Critical diffuse scattering from an ordering alloy: limits and scaling

Model and conventions

Take a model contact alloy AB on a body-centred cubic lattice with cube edge a and N sites of volume v = a³/2. Below a temperature Tc it orders in the CsCl (β-brass) pattern. Give a site the value +1 if it holds A on a corner or B on a centre, and −1 otherwise. The order parameter φ(r) is the local average of these values, with mean φ₀ and fluctuation δφ. Let φ_q be the volume average of δφ exp(−iq·r).

Assume one large domain in equilibrium, no atomic displacements, and single scattering summed over energy transfers. Measure q from the superlattice point (2π/a)(1,0,0), with qa ≪ 1. There corners and centres scatter in antiphase. With atomic scattering amplitudes f_A and f_B, the diffuse intensity per site is |f_A − f_B|² S(q)/4, where S(q) = N⟨|φ_q|²⟩.

Put t = (T − Tc)/Tc and θ = T/Tc. For |t| ≪ 1 adopt the Landau-Ginzburg free energy

F = (kTc/v) ∫ [tφ²/2 + uφ⁴/4 + ℓ²(∇φ)²/2 − hφ] d³r.   (1)

Here k is Boltzmann's constant, u > 0 is dimensionless, and the length ℓ sets the cost of gradients. The ordering field h defines the susceptibility χ = ∂φ₀/∂h and is then set to zero.

Dimensional analysis

Measure lengths in units of ℓ/√|t| and φ in units of √(|t|/u). Then F/kT becomes a parameter-free integral, one for each sign of t, divided by

g = θuv/(ℓ³√|t|).

Two numbers therefore organise the problem: the scaled wave vector qℓ/√|t| and the fluctuation strength g. Small g confines φ near a minimum of F.

The Ornstein-Zernike line

Above Tc the minimum is φ₀ = 0, and the curvature of the local terms in (1) is m = t. Below Tc, φ₀² = |t|/u and m = t + 3uφ₀² = 2|t|. To second order, fluctuations cost

ΔF = (NkTc/2) Σ_q (m + ℓ²q²)|φ_q|².

Equipartition gives

S(q) = θ/(m + ℓ²q²) = θχ/(1 + q²ξ²),   (2)

with χ = 1/m and correlation length ξ = ℓ/√m. A plot of θ/S against q² is thus a straight line whose intercept divided by its slope is ξ⁻². This quantity grows with |t| twice as steeply below Tc as above.

The correlation function C(r) = ⟨δφ(0)δφ(r)⟩ has the Fourier transform vS(q), so

C(r) = θv exp(−r/ξ)/(4πℓ²r).

For a ≪ r ≪ ξ it varies as (1 − r/ξ + …)/r. Beyond r = ξ the exponential cuts it off.

Small and large wave vector

With x = qξ, the geometric series gives

x ≪ 1: S(q) = θχ(1 − x² + …),
x ≫ 1: S(q) = [θ/(ℓq)²](1 − x⁻² + …).

These two-term forms fall short of (2) by the fractions x⁴ and x⁻⁴. They hold to 1% for x below 0.32 and above 3.2, respectively. The crossover x = 1 is the half width at half maximum.

At fixed q, the signal S/θ rises as 1/m on approaching Tc and then levels off at 1/(ℓq)². This crossover lies at t = (ℓq)² above Tc and at |t| = (ℓq)²/2 below.

Weak and strong fluctuations

Above Tc, to first order in u, Gaussian averaging of the quartic term gives 1/χ = t + 3u⟨φ²⟩. Set θ = 1 and sum the modes (2) up to a cutoff q = Λ:

⟨φ²⟩ = [v/(2π²ℓ²)] [Λ − arctan(Λξ)/ξ].

The first term shifts Tc, and t is now measured from the shifted value. For Λξ ≫ 1 the second term is −v/(4πℓ²ξ), so

1/χ = t[1 − √(t_G/t) + …],   t_G = [3uv/(4πℓ³)]².   (3)

The relative correction equals 3g/(4π) and reaches one at the Ginzburg number t_G. The premises of (2) therefore hold in the window t_G ≪ |t| ≪ 1. The corresponding crossover length is ξ_G = ℓ/√t_G. At Tc, rescaling lengths by 1/q instead places the crossover at q of order 1/ξ_G.

The scaling regime

For |t| ≪ t_G and r ≫ ξ_G adopt the scaling hypothesis

C(r) ∝ Y(r/ξ)/r^(1+η),   ξ ∝ |t|^(−ν),

where 0 ≤ η < 1, Y(0) is finite and positive, and Y decays exponentially. The fluctuation-response relation S(0) = θχ and the substitution y = r/ξ give

χ ∝ ξ^(2−η) ∫₀^∞ y^(1−η) Y(y) dy.

Defining γ by χ ∝ |t|^(−γ) yields

γ = ν(2 − η).

As ξ → ∞, substituting y = qr in the Fourier transform gives S ∝ q^(−2+η). Equation (2) corresponds to η = 0, ν = 1/2 and γ = 1.

Numbers for the model

Assume Tc = 740 K, a = 0.3 nm, ℓ = 0.4 nm and u = 0.3. All results below belong to this model. Equation (2) gives:

T − Tc (K)    ξ (nm)    half width (nm⁻¹)    S(0)
+40    1.72    0.581    19.5
+10    3.44    0.291    75
−10    2.43    0.411    36.5
−40    1.22    0.822    8.75

A detector at q = 0.25 nm⁻¹ meets the crossover x = 1 at 7.4 K above Tc and 3.7 K below.

How closely does this detector follow the growth of χ as Tc is approached? The plot shows S/θ from (2) against |T − Tc| on both sides of the transition, with ℓ = 0.4 nm, at q = 0.25 nm⁻¹ and at q = 0, where S/θ = χ. Far from Tc the signal lies close to χ, but it is only half of χ at the marked crossovers x = 1, and nearer to Tc both branches level off towards the same value 1/(ℓq)² = 100.

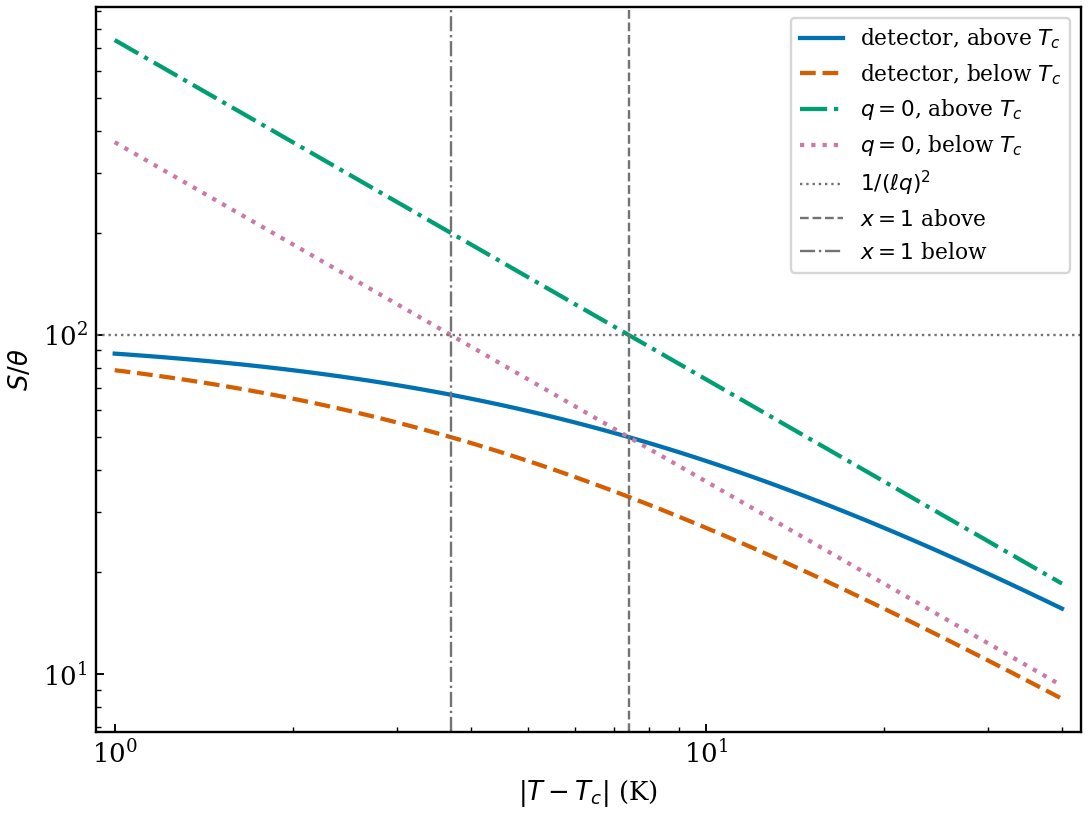

The Ginzburg number is 2.3 × 10⁻⁴, equivalent to 0.17 K, and ξ_G = 26 nm. Correction (3) lowers 1/χ by 6.5% in the first row and 13% in the second. Because t_G ∝ ℓ⁻⁶, an assumed ℓ = 0.1 nm raises t_G to 0.93 and closes the window for (2).

In the scaling regime assume ν = 0.63 and η = 0.04, so that γ = 1.23. Coming ten times closer to Tc then multiplies ξ by 4.27 and χ by 17.2, against 3.16 and 10 from (2). At Tc the product q²S, constant according to (2), rises by 9.6% per decade of q.